# Bond order–bond length coupling in molecular-mechanics π-system methods

## Problem

A conjugated carbon network has an even number $N$ of sites, joined by bonds $b=(i,j)$ of length $r_b$. A prime denotes a derivative with respect to length. Adopt the following premises.

**P1 (π electrons).** Each site carries one p orbital, and these orbitals are orthonormal. $N$ non-interacting electrons occupy the levels of the Hückel Hamiltonian

$$H=\sum_b\beta_bV_b,\qquad V_b=|i\rangle\langle j|+|j\rangle\langle i| . \tag{1}$$

The sum counts each bond once. The common site energy is constant and is taken as zero.

**P2 (resonance integral).** $\beta_b$ is the two-centre matrix element of an interaction with cylindrical symmetry about the bond. Both orbital axes are perpendicular to the bond, and the angle between them is the twist angle $\phi_b$, with $|\phi_b|<\pi/2$. For parallel orbitals $\beta_b=\beta(r_b)$, a smooth function with $\beta<0$ and $\beta'>0$. All twist angles are zero except in part (e).

**P3 (σ frame).** The σ energy is $\sum_bf(r_b)$, with the same smooth function $f$ for every bond. It does not depend on bond angles or twist angles. The nuclei are classical, and the lengths and twist angles are treated as independent coordinates.

**P4 (closed shell).** The lowest $N/2$ levels are doubly occupied, and a gap separates them from the empty levels.

**P5 (linear law).** For every bond order $p$ with $0\le p\le1$, an untwisted bond is to be in equilibrium at the length

$$r_0(p)=A-Bp,\qquad A>B>0 . \tag{2}$$

The bond orders considered lie in this range, and the lengths lie between $A-B$ and $A$.

**Questions.**

- (a) Derive the equilibrium condition for a bond.
- (b) Find the σ potential that P5 requires.
- (c) Find the force constant at fixed bond order, and construct a molecular-mechanics scheme from it.
- (d) Find the force constants when the bond orders follow the geometry.
- (e) Find the energy cost of twisting a bond.
- (f) Examine the alternating mode of a long polyene ring.
- (g) Find the bond order and the alternating-mode stiffness of graphene.
- (h) Evaluate the results for a model graphene sheet.

## Solution

### (a) Equilibrium condition

Since $H$ is real and symmetric, its eigenvectors can be chosen real and orthonormal. Label occupied orbitals by $m$ and empty ones by $n$, write their energies as $\varepsilon_m$ and $\varepsilon_n$, and let $c_{mi}=\langle i|m\rangle$. The projector on the occupied orbitals is $P=\sum_m|m\rangle\langle m|$. The bond order is defined by

$$p_b=\operatorname{Tr}(PV_b)=2\sum_mc_{mi}c_{mj}. \tag{3}$$

With this convention an isolated two-site π bond, whose occupied orbital has $c_{mi}=c_{mj}=1/\sqrt2$, has $p=1$.

Each occupied orbital holds two electrons, so $E_\pi=2\operatorname{Tr}(PH)=2\sum_bp_b\beta_b$. The total energy is

$$E=\sum_b\left[f(r_b)+2p_b\,\beta(r_b)\right]. \tag{4}$$

Each $p_b$ depends on all the resonance integrals through $P$, and this dependence must be accounted for when (4) is differentiated. Let a dot denote $\partial/\partial\beta_c$ for one bond $c$. The gap in P4 makes $P$ a smooth function of the $\beta_b$, and $\dot H=V_c$, so

$$\dot E_\pi=2\operatorname{Tr}(PV_c)+2\operatorname{Tr}(\dot PH).$$

Differentiating $P^2=P$ gives $\dot PP+P\dot P=\dot P$. Between two occupied orbitals this reads $2\dot P_{mm'}=\dot P_{mm'}$, and between two empty orbitals it reads $0=\dot P_{nn'}$. Both blocks of $\dot P$ therefore vanish. In the eigenbasis $H$ is diagonal while $\dot P$ has zero diagonal, so $\operatorname{Tr}(\dot PH)=0$. What remains is the Hellmann–Feynman theorem for this model:

$$\frac{\partial E_\pi}{\partial\beta_c}=2p_c . \tag{5}$$

The argument allows degeneracy among the occupied levels and among the empty levels.

The length $r_b$ enters $E_\pi$ through $\beta_b$. The chain rule then gives the gradient of the total energy, which vanishes at equilibrium:

$$\boxed{\frac{\partial E}{\partial r_b}=f'(r_b)+2p_b\,\beta'(r_b)=0 .} \tag{6}$$

For $p_b>0$ the π term is positive, so the π electrons pull the bond shorter. The σ frame balances this pull with $f'<0$, that is, under compression.

### (b) The σ potential

By P5, condition (6) holds at $r=A-Bp$ for every $p$ between 0 and 1. Because $B\neq0$, each length between $A-B$ and $A$ belongs to one such order, $p=(A-r)/B$. Substitution in (6) gives

$$\boxed{f'(r)=-\frac{2\beta'(r)\,(A-r)}{B}.} \tag{7}$$

Integration by parts from $A$ to $r$ yields

$$f(r)=f(A)+\frac2B\left[(r-A)\,\beta(r)-\int_A^r\beta(\rho)\,d\rho\right].$$

Thus $\beta(r)$, $A$ and $B$ determine the σ potential on this interval up to an additive constant. Since $f'(A)=0$, the constant $A$ is the equilibrium length of a bond with no π bond order.

Equation (7) is also sufficient for the linear law. Define the bond potential at fixed order,

$$U(r;p)=f(r)+2p\,\beta(r).$$

Using (7),

$$\frac{\partial U}{\partial r}=\frac{2\beta'(r)}{B}\,(r-A+Bp)=\frac{2\beta'(r)}{B}\,\left[r-r_0(p)\right]. \tag{8}$$

The prefactor is positive by P2 and P5. The slope of $U$ is therefore negative below $r_0(p)$ and positive above it, and $r_0(p)$ is the unique minimum on the interval.

For explicit formulas take an exponential resonance integral with decay length $a>0$ and magnitude $t_A$ at $r=A$. It satisfies $\beta'=-\beta/a$, so that $\int_A^r\beta\,d\rho=-a[\beta(r)-\beta(A)]$. Dropping the additive constant,

$$\beta(r)=-t_A\,e^{(A-r)/a},\qquad f(r)=\frac2B\,\beta(r)\,(r-A+a). \tag{9}$$

### (c) Force constant at fixed order

The fixed-order force constant is $k=\partial^2U/\partial r^2$ at $r_0$. Differentiating (8) at constant $p$ gives

$$\frac{\partial^2U}{\partial r^2}=\frac{2\beta''(r)}{B}\,(r-r_0)+\frac{2\beta'(r)}{B}.$$

The first term vanishes at $r=r_0$, leaving

$$\boxed{k=f''(r_0)+2p\,\beta''(r_0)=\frac{2\beta'(r_0)}{B}.} \tag{10}$$

The curvature $\beta''$ has cancelled between the σ and π parts. The same result follows from differentiating the equilibrium condition $f'(r_0)+2p\beta'(r_0)=0$ with respect to $p$. This gives $k\,dr_0/dp+2\beta'(r_0)=0$, and $dr_0/dp=-B$ reproduces (10).

To second order in the displacement each bond is a spring whose rest length and stiffness both depend on its order:

$$U(r;p)=U(r_0;p)+\tfrac12\,k(p)\,\left[r-r_0(p)\right]^2+\dots$$

For the exponential form (9),

$$k(p)=\frac{2t_A}{aB}\,e^{Bp/a}, \tag{11}$$

so a bond of higher order is both shorter and stiffer.

These springs define a molecular-mechanics cycle with two steps:

1. At the current geometry, diagonalise $H$ and compute the orders $p_b$ from (3).
2. Hold the orders fixed and minimise $E_{\rm fix}=\sum_bU(r_b;p_b)$. By (8) the new lengths are $r_b=A-Bp_b$.

To justify the cycle, use the variational principle for a sum of eigenvalues: for any orthogonal projector $Q$ of rank $N/2$, the quantity $\operatorname{Tr}(QH)$ is at least the sum of the $N/2$ lowest eigenvalues of $H$. Take for $Q$ the projector found in step 1. Then at any geometry

$$E_{\rm fix}\ge E, \tag{12}$$

with equality at the geometry where the orders were computed. Hence

$$E({\rm new})\le E_{\rm fix}({\rm new})\le E_{\rm fix}({\rm old})=E({\rm old}).$$

A cycle cannot raise the total energy. A geometry that the cycle leaves unchanged satisfies (6) for every bond and is a stationary point of $E$.

### (d) Force constants with relaxing bond orders

Define the bond–bond polarisability as $\Pi_{bc}=\partial p_b/\partial\beta_c$. By (3) it equals $\operatorname{Tr}(\dot PV_b)$, so the occupied–empty block of $\dot P$ is needed. Differentiating $HP-PH=0$ gives

$$V_cP-PV_c+H\dot P-\dot PH=0 .$$

The matrix element between an empty orbital $n$ and an occupied orbital $m$ is

$$\langle n|V_c|m\rangle+(\varepsilon_n-\varepsilon_m)\,\dot P_{nm}=0 .$$

Solve for $\dot P_{nm}$ and insert it in the trace. The blocks $\dot P_{nm}$ and $\dot P_{mn}$ contribute equally, so

$$\Pi_{bc}=-2\sum_m\sum_n\frac{\langle m|V_b|n\rangle\langle n|V_c|m\rangle}{\varepsilon_n-\varepsilon_m}. \tag{13}$$

This matrix is symmetric and has two further properties.

*It is negative semidefinite.* For any real numbers $x_b$, put $X=\sum_bx_bV_b$. All denominators in (13) are positive, so

$$\sum_{b,c}x_b\,\Pi_{bc}\,x_c=-2\sum_m\sum_n\frac{\langle n|X|m\rangle^2}{\varepsilon_n-\varepsilon_m}\le0 .$$

*It obeys a sum rule.* Multiplying all $\beta_c$ by one positive factor rescales $H$ without changing its eigenvectors or their order, so the bond orders stay the same. Differentiating with respect to that factor gives

$$\sum_c\Pi_{bc}\,\beta_c=0 . \tag{14}$$

By (5) the second derivatives of $E_\pi$ are $2\Pi_{bc}$, and its Taylor expansion is

$$\delta E_\pi=2\sum_bp_b\,\delta\beta_b+\sum_{b,c}\Pi_{bc}\,\delta\beta_b\,\delta\beta_c+O(\delta\beta^3). \tag{15}$$

Now differentiate the gradient in (6) with respect to $r_c$, using $\partial p_b/\partial r_c=\Pi_{bc}\,\beta'(r_c)$. At equilibrium the Hessian is

$$\boxed{D_{bc}=\frac{\partial^2E}{\partial r_b\,\partial r_c}=k_b\,\delta_{bc}+2\beta'(r_b)\,\Pi_{bc}\,\beta'(r_c),} \tag{16}$$

where $k_b$ is given by (10) and $\delta_{bc}$ is the Kronecker symbol. The second term is negative semidefinite, as the choice $x_b=\beta'(r_b)\,\delta r_b$ shows. Relaxation of the bond orders therefore lowers the stiffness of a displacement pattern or leaves it unchanged. Its off-diagonal elements couple different bonds, which are uncoupled in $E_{\rm fix}$.

Suppose that all bonds are equivalent, with common length $r_0$, and that $\beta$ has the form (9). Write $t=|\beta(r_0)|$, so that $\beta'(r_0)=t/a$ and $k=2t/(aB)$. Write the eigenvalues of $\Pi$ as $-\lambda/t$, where $\lambda\ge0$ is a pure number. An eigenvector of $\Pi$ is then an eigenvector of $D$, with the stiffness

$$\boxed{k_{\rm eff}=k-\frac{2t\lambda}{a^2}=k\left(1-\frac{\lambda B}{a}\right).} \tag{17}$$

By (14), uniform stretching has $\lambda=0$, and its stiffness is $k$ itself.

The factor $\lambda B/a$ also governs the cycle of part (c). To first order, a displacement $\delta r$ along an eigenvector changes the resonance integrals by $\delta\beta=t\,\delta r/a$ and the orders by $\delta p=-\lambda\,\delta r/a$. Step 2 then returns the displacement $-B\,\delta p=(\lambda B/a)\,\delta r$. If $\lambda B/a<1$, the mode has positive stiffness and the cycle damps it. If $\lambda B/a>1$, the stiffness is negative and the cycle amplifies the mode.

### (e) Twisting

Resolve the p orbital on site $j$ into $\cos\phi$ times an orbital parallel to that on site $i$, plus $\sin\phi$ times an orbital perpendicular to it. Consider the reflection in the plane that contains the bond and the axis of orbital $i$. Orbital $i$ and the interaction are even under this reflection, and the perpendicular component is odd, so its matrix element vanishes. Hence

$$\beta_b=\beta(r_b)\cos\phi .$$

At fixed length the twist changes the resonance integral by $\delta\beta_b=|\beta|(1-\cos\phi)$. At fixed bond order the term $2p\beta_b$ then rises by

$$\boxed{\Delta E_{\rm fix}=2p\,|\beta|\,(1-\cos\phi).} \tag{18}$$

If several bonds are twisted, each contributes such a term. The variational argument behind (12) applies to any change of the $\beta_b$, so (18) is an upper bound on the cost when the orders are allowed to relax. For one twisted bond at fixed lengths, (15) gives the relaxed cost as

$$\Delta E=2p\,|\beta|\,(1-\cos\phi)+\Pi_{bb}\,\beta^2(1-\cos\phi)^2+O(\phi^6). \tag{19}$$

The correction is not positive, and it begins at order $\phi^4$.

The lengths respond as well. In the fixed-order potential of a twisted bond, $p$ is replaced by $p\cos\phi$. By (8) the minimum moves to $A-Bp\cos\phi$, so at fixed order the bond lengthens by $Bp(1-\cos\phi)$. The forces that a twist exerts on the lengths are of order $\phi^2$. If $D$ is positive definite, the lengths shift by amounts of order $\phi^2$, and the energy falls by an amount of order $\phi^4$.

Neither relaxation affects the term in $\phi^2$. The torsional force constant is therefore

$$k_\phi=\left.\frac{d^2\Delta E}{d\phi^2}\right|_{\phi=0}=2p\,|\beta| . \tag{20}$$

A twofold force-field term $\tfrac12V_2(1-\cos2\phi)$ has curvature $2V_2$ at $\phi=0$. It reproduces (20) when $V_2=p\,|\beta|$.

### (f) Alternating mode of a polyene ring

Take a ring of $N=2M$ equivalent bonds, with $M$ odd and $M\ge3$. Perturb the resonance integrals alternately to $-t(1+\eta)$ and $-t(1-\eta)$. By the cyclic symmetry of the unperturbed ring, $\Pi$ is a circulant matrix, and the alternating pattern is one of its eigenvectors.

The perturbed ring has $M$ cells of two sites. By Bloch's theorem, with phase $2\theta$ per cell, $H$ separates into $2\times2$ blocks with zero diagonal and eigenvalues

$$\pm t\left|(1+\eta)+(1-\eta)e^{2i\theta}\right|=\pm2t\sqrt{\cos^2\theta+\eta^2\sin^2\theta}.$$

The allowed values are $\theta_l=\pi l/M$, with integers $|l|\le(M-1)/2$. All have $\cos\theta_l>0$, so P4 holds at $\eta=0$. Filling the lower levels and expanding in $\eta$,

$$E_\pi=-4t\sum_l\cos\theta_l-2t\,\eta^2\sum_l\frac{\sin^2\theta_l}{\cos\theta_l}+O(\eta^4).$$

The first term equals $-2Np_Nt$, where $p_N$ is the common bond order, and the geometric series gives $\sum_l\cos\theta_l=1/\sin(\pi/N)$. By (15) the second term equals $-N\lambda_Nt\,\eta^2$. Therefore

$$p_N=\frac{2}{N\sin(\pi/N)},\qquad \lambda_N=\frac2N\sum_l\frac{\sin^2\theta_l}{\cos\theta_l}=\frac2N\sum_l\frac1{\cos\theta_l}-p_N . \tag{21}$$

The bond order tends to $2/\pi$ for a long ring. To bound $\lambda_N$, use

$$\cos\theta_l=\sin\left(\frac\pi2-|\theta_l|\right)\le\frac\pi2-|\theta_l|=\frac{\pi\,(M-2|l|)}{N}.$$

Dropping the positive term $l=0$ from the last sum in (21) and pairing $l$ with $-l$ gives

$$\lambda_N>\frac4\pi\left(1+\frac13+\frac15+\dots+\frac1{M-2}\right)-p_N .$$

The series diverges as $M\to\infty$, while $p_N$ stays bounded. For any $B/a>0$, a sufficiently long ring thus has $\lambda_NB/a>1$. By (17) its equal-bond geometry is not a minimum, and it lowers its energy by alternating its bond lengths, although every fixed-order constant $k$ is positive.

### (g) Graphene

The honeycomb lattice has two sites per cell and three classes of bond, $\mu=1,2,3$, one for each direction. Give all bonds of class $\mu$ the resonance integral $-t_\mu$. Each Bloch block has zero diagonal and eigenvalues $\pm|F|$, where

$$F=t_1+t_2e^{iu}+t_3e^{iv}$$

and $u$, $v$ are the Bloch phases along two primitive lattice vectors. Let $\langle\cdots\rangle$ denote the uniform average over both phases. With the lower band filled, the π energy per cell is

$$E_\pi=-2W,\qquad W(t_1,t_2,t_3)=\langle|F|\rangle .$$

**Existence of the derivatives.** For equal $t_\mu$ the bands touch at $(u,v)=\pm(2\pi/3,-2\pi/3)$, so P4 is replaced here by a direct argument. At these points $\partial F/\partial u$ and $\partial F/\partial v$ are non-parallel in the complex plane, so $|F|$ grows linearly with the distance from them. The first derivatives of $|F|$ with respect to the $t_\mu$ are bounded by 1, and the second derivatives by $1/|F|$, which is integrable in two dimensions. Thus $W$ can be differentiated twice under the average.

Write these derivatives as $W_\mu$ and $W_{\mu\nu}$. Each cell contains one bond of each class, so (5) and $\beta_\mu=-t_\mu$ give

$$p_\mu=W_\mu,\qquad \Pi_{\mu\nu}=-W_{\mu\nu}.$$

Here $\Pi_{\mu\nu}$ is the response of a bond of class $\mu$ when all bonds of class $\nu$ change together. With this meaning, (16) and (17) apply to the energy per cell.

**Bond order.** $W$ is symmetric in its arguments and homogeneous of degree one, so Euler's theorem gives $W=\sum_\mu t_\mu p_\mu$. At $t_\mu=t$,

$$p=\tfrac13\langle|F_0|\rangle,\qquad F_0=1+e^{iu}+e^{iv}. \tag{22}$$

**Polarisability.** Put $G=t_2e^{iu}+t_3e^{iv}$ and regard $\langle|z+G|\rangle$ as a function of a point $z$ in the complex plane. Shifting $u$ and $v$ by a common angle shows that it depends on $z$ through $|z|$, so it equals $W$ with $t_1=|z|$.

The planar Laplacian of a function of a radius $\rho$ is $\partial_\rho^2+\rho^{-1}\partial_\rho$. Applied to the distance $|z+G|$ from the point $-G$, it gives $1/|z+G|$. Applied to the average, it gives $W_{11}+W_1/t_1$. Hence

$$W_{11}+\frac{W_1}{t_1}=\left\langle\frac1{|F|}\right\rangle .$$

At $t_\mu=t$ this becomes $tW_{11}=J-p$, where $J=\langle1/|F_0|\rangle$. Differentiating Euler's relation gives the sum rule $W_{11}+W_{12}+W_{13}=0$, and symmetry then gives $W_{12}=W_{13}=-W_{11}/2$. Therefore

$$\Pi=-\frac{J-p}{2t}\begin{pmatrix}2&-1&-1\\-1&2&-1\\-1&-1&2\end{pmatrix}.$$

The uniform pattern $(1,1,1)$ has $\lambda=0$. Every pattern whose components sum to zero has

$$\boxed{\lambda=\tfrac32\,(J-p).} \tag{23}$$

One such pattern is $(0,1,-1)$. Bonds of classes 2 and 3 form zigzag chains, and this pattern alternates the lengths along each chain. Since $J$ is finite, so is $\lambda$. In contrast to the long ring, the sheet has positive stiffness in this mode whenever $B/a<1/\lambda$.

**Reduction to single integrals.** For $-\pi\le u\le\pi$ put $x=|u|/2$ and $s=|1+e^{iu}|=2\cos x$. Absorbing the phase of $1+e^{iu}$ into $v$,

$$|F_0|^2=(1+s)^2\left[1-\kappa\sin^2\frac v2\right],\qquad \kappa=1-\left(\frac{1-s}{1+s}\right)^2 .$$

Define the complete elliptic integrals $\mathbf E(\kappa)$ and $\mathbf K(\kappa)$ as the integrals of $(1-\kappa\sin^2\psi)^{1/2}$ and $(1-\kappa\sin^2\psi)^{-1/2}$ over $0\le\psi\le\pi/2$. The averages of $|F_0|$ and $1/|F_0|$ over $v$ are then $(2/\pi)(1+s)\mathbf E(\kappa)$ and $(2/\pi)\mathbf K(\kappa)/(1+s)$.

By Landen's transformation, $\mathbf K(\kappa)/(1+s)$ equals $\mathbf K(s^2)$ for $s<1$ and $\mathbf K(s^{-2})/s$ for $s>1$. The value $s=1$ occurs at $x=\pi/3$. Averaging over $0\le x\le\pi/2$ gives

$$p=\frac{4}{3\pi^2}\int_0^{\pi/2}(1+s)\,\mathbf E(\kappa)\,dx, \tag{24}$$

$$J=\frac4{\pi^2}\left[\int_0^{\pi/3}\frac{\mathbf K(s^{-2})}{s}\,dx+\int_{\pi/3}^{\pi/2}\mathbf K(s^2)\,dx\right]. \tag{25}$$

These results rest on P1–P3 and the filled lower band, and (23) refers to patterns that repeat in every cell. Their use in (17) further requires P5 and the exponential form (9).

### (h) Numerical illustration: a model graphene sheet

Take the assumed model parameters $A$ = 1.5 Å, $B$ = 0.18 Å, $a$ = 0.5 Å and $t_A$ = 2.0 eV. The numbers $p$, $J$ and $\lambda$ follow from the lattice and do not depend on these parameters. The lengths, energies and force constants below belong to the model.

**Bond order and length.** Quadrature of (24) gives $p$ = 0.525. The linear law (2) then gives $r_0$ = 1.406 Å.

**Force balance.** At this length (9) gives $t$ = 2.42 eV and $\beta'=t/a$ = 4.83 eV/Å. The π electrons pull on each bond with the force $2p\beta'$ = 5.07 eV/Å. By (7) the σ potential has the opposite slope, $f'$ = −5.07 eV/Å, so (6) is satisfied.

**Fixed-order force constant.** Equation (10) gives $k$ = 53.7 eV/Å², or 860 N/m. This is also the stiffness per bond for uniform stretching of the sheet.

**Twisting.** Equation (20) gives $k_\phi=2pt$ = 2.54 eV/rad², which corresponds to $V_2$ = 1.27 eV. By (18), a twist of 0.2 rad costs 50.6 meV per twisted bond at fixed order and length.

**Alternating mode.** Quadrature of (25) gives $J$ = 0.896, and (23) gives $\lambda$ = 0.557. The softening factor is $\lambda B/a$ = 0.201. It is less than 1, so the mode has positive stiffness, and each molecular-mechanics cycle multiplies a small alternating displacement by this factor. By (17) the stiffness per bond is $k_{\rm eff}$ = 42.9 eV/Å², or 688 N/m. Relaxation of the bond orders thus makes the alternating mode of the model sheet 20.1 % softer than uniform stretching.

The ring size $N$ decides whether the polyene of part (f) is also stable against alternation, as the plot of $k_{\rm eff}/k=1-\lambda_NB/a$ shows for the same $B/a$ = 0.36, with a smooth curve drawn through the values that (21) gives at the allowed sizes. The ratio falls almost linearly in $\ln N$ and changes sign near $N$ = 94, so longer rings lower their energy by alternating their bond lengths. The graphene sheet, although infinite, keeps the positive value $k_{\rm eff}/k$ = 0.799.

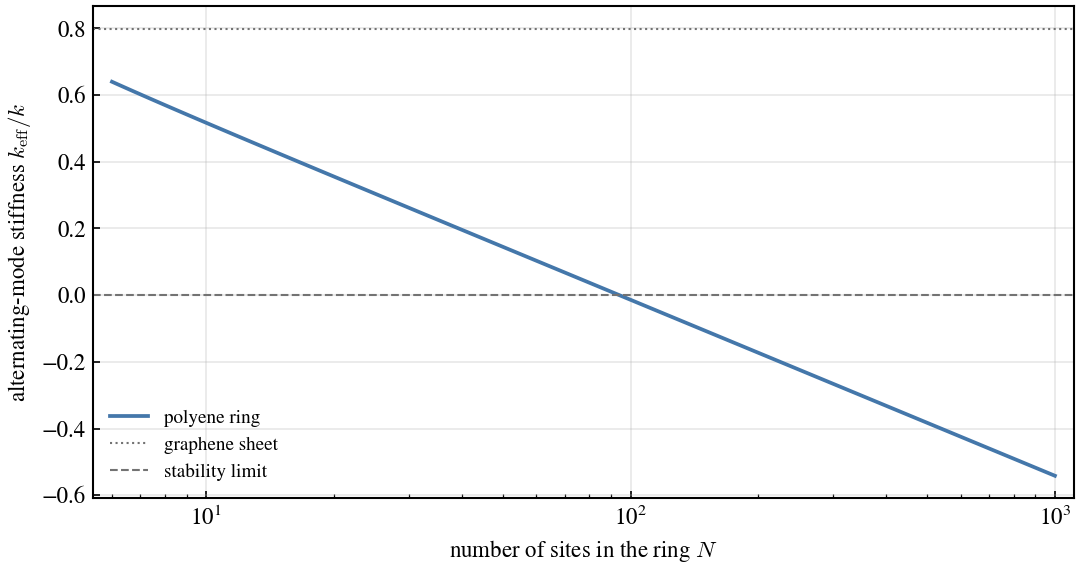

